Harris–Foulkes functional: limits and scaling

Use Hartree atomic units, omit the nuclear repulsion, and take a spin-unpolarized ground state with a gap and fixed occupations fᵢ. Let F[n] be the Hartree plus exchange-correlation energy, assumed smooth, with first and second functional derivatives v[n] and K. Brackets denote spatial integration. The potential v_ext + v[n_in] yields eigenvalues εᵢ and a density n_out. The Harris–Foulkes and Kohn–Sham energies are

E_Har = Σ fᵢεᵢ − ⟨n_in|v[n_in]⟩ + F[n_in],
E_KS = Σ fᵢεᵢ − ⟨n_out|v[n_in]⟩ + F[n_out].

With Δ = n_out − n_in, expansion about n_in gives

D ≡ E_KS − E_Har = F[n_out] − F[n_in] − ⟨Δ|v[n_in]⟩ = ½⟨Δ|K|Δ⟩ + O(Δ³). (1)

First-order perturbation theory gives δE_Har/δn_in = KΔ. Hence E_Har is stationary at the self-consistent density n₀, where both energies equal E₀.

Weak and strong screening

For n_in = n₀ + d, Δ = (χK − 1)d + O(d²), where χ is the negative semidefinite independent-particle response. Take a mode χKd = −λd with k = ½⟨d|K|d⟩ > 0, so that the dimensionless λ is non-negative. Integrating the gradient and adding (1) gives, to second order in d,

E_Har − E₀ = −(1 + λ)k,  E_KS − E₀ = λ(1 + λ)k.

For λ ≪ 1 the errors are −k and λk, with relative correction λ. For λ ≫ 1 they are −λk and λ²k, with relative correction 1/λ. Their magnitudes cross at λ = 1, above which E_Har is closer to E₀.

A model of Li₂

Freeze the cores into v_ext and give atoms A and B, a distance R apart, one normalized valence orbital φ ∝ exp(−r²/2a²) each. Let F be the valence Hartree energy plus local exchange, −C∫n^(4/3) d³r, with C = (3/4)(3/π)^(1/3). Put x = R/a; the overlap is S = exp(−x²/4).

The overlapped atomic density is n_in = φ_A² + φ_B². In this basis symmetry fixes the doubly occupied bonding orbital, so n_out = (φ_A + φ_B)²/(1 + S) = n₀ and E_Har = E₀ − D. Both parts of F scale as inverse length, so

D = [G_H(x) + G_x(x)]/a.

With φ_M centred at the midpoint, Δ = S(2φ_M² − φ_A² − φ_B²)/(1 + S). Two such unit charges separated by xa repel with energy J(x)/a, where J(x) = erf(x/√2)/x. Thus the Hartree part is

G_H = [S/(1 + S)]² [3J(0) − 4J(x/2) + J(x)]. (2)

Measure the axial coordinate z from the midpoint in units of a. Then η = Δ/n_in = [sech(xz) − S]/(1 + S), and transverse integration gives the exchange part

G_x = −P S^(4/3) ∫ exp(−4z²/3) cosh^(4/3)(xz) B(η) dz, (3)

with P = 2^(4/3)·3C/(4π) and B(η) = (1 + η)^(4/3) − 1 − 4η/3. One-dimensional integrals span the real line. The quadratic form in (1) replaces B by 2η²/9.

Strong overlap

For x ≪ 1, η = x²(1 − 2z²)/8 + O(x⁴), so the cubic term in (1) has relative order x². Expanding (2) and (3) through x⁶ and taking Gaussian moments gives

G_H ≈ 0.00374 x⁴(1 − 0.399 x²),
G_x ≈ −0.00281 x⁴(1 − 0.666 x²).

Exchange cancels a fraction 0.752 of the leading Hartree term, leaving D > 0.

Weak overlap

For x ≫ 1, set erf to 1 in (2), substitute u = xz in (3) and expand the Gaussian:

G_H ≈ exp(−x²/2) [3√(2/π) − 7/x],
G_x ≈ −(P I₀/x) exp(−x²/3) [1 − 4I₂/(3I₀x²)].

Here Iₘ = ∫uᵐ cosh^(4/3)(u) B(sech u) du, giving I₀ = 0.849 and I₂ = 4.61. Exchange decays more slowly, so D turns negative: E_Har is neither an upper nor a lower bound on E₀. At the midplane η → 1, and the quadratic form overestimates |G_x| by the limiting factor 2∫sech^(2/3)(u) du/(9I₀) = 1.10, although Δ vanishes.

Numbers

Assume R = 5 bohr and a = 3 bohr, so x = 1.67. The model's Hartree and exchange parts of D are 79.1 meV and −47.0 meV. Thus E_Har lies 32.2 meV below E₀; the quadratic form gives 31.6 meV. Solving G_H + G_x = 0 puts the sign change at x = 3.56, or R = 10.7 bohr.

Exchange is compared with the Hartree term in the plot of −G_x/G_H against R at a = 3 bohr, both from (3) and from its quadratic form. The full ratio starts from the strong-overlap limit 0.752, dips, and then rises through 1 at R = 10.7 bohr, beyond which D is negative and E_Har lies above E₀. The quadratic form follows the same course but overestimates the exchange part at weak overlap.

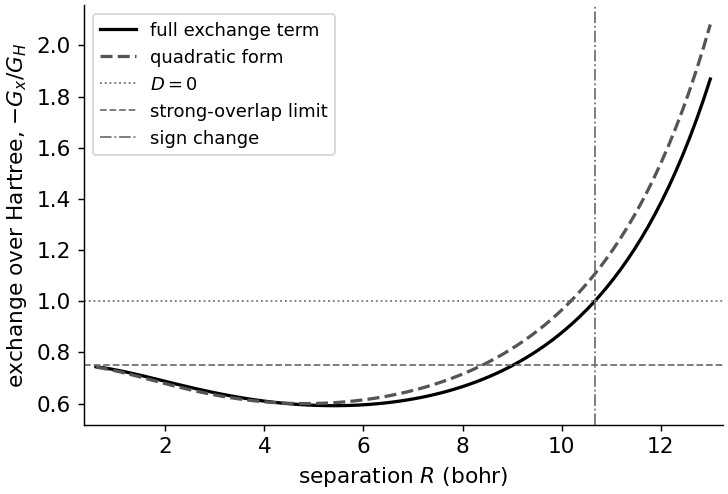

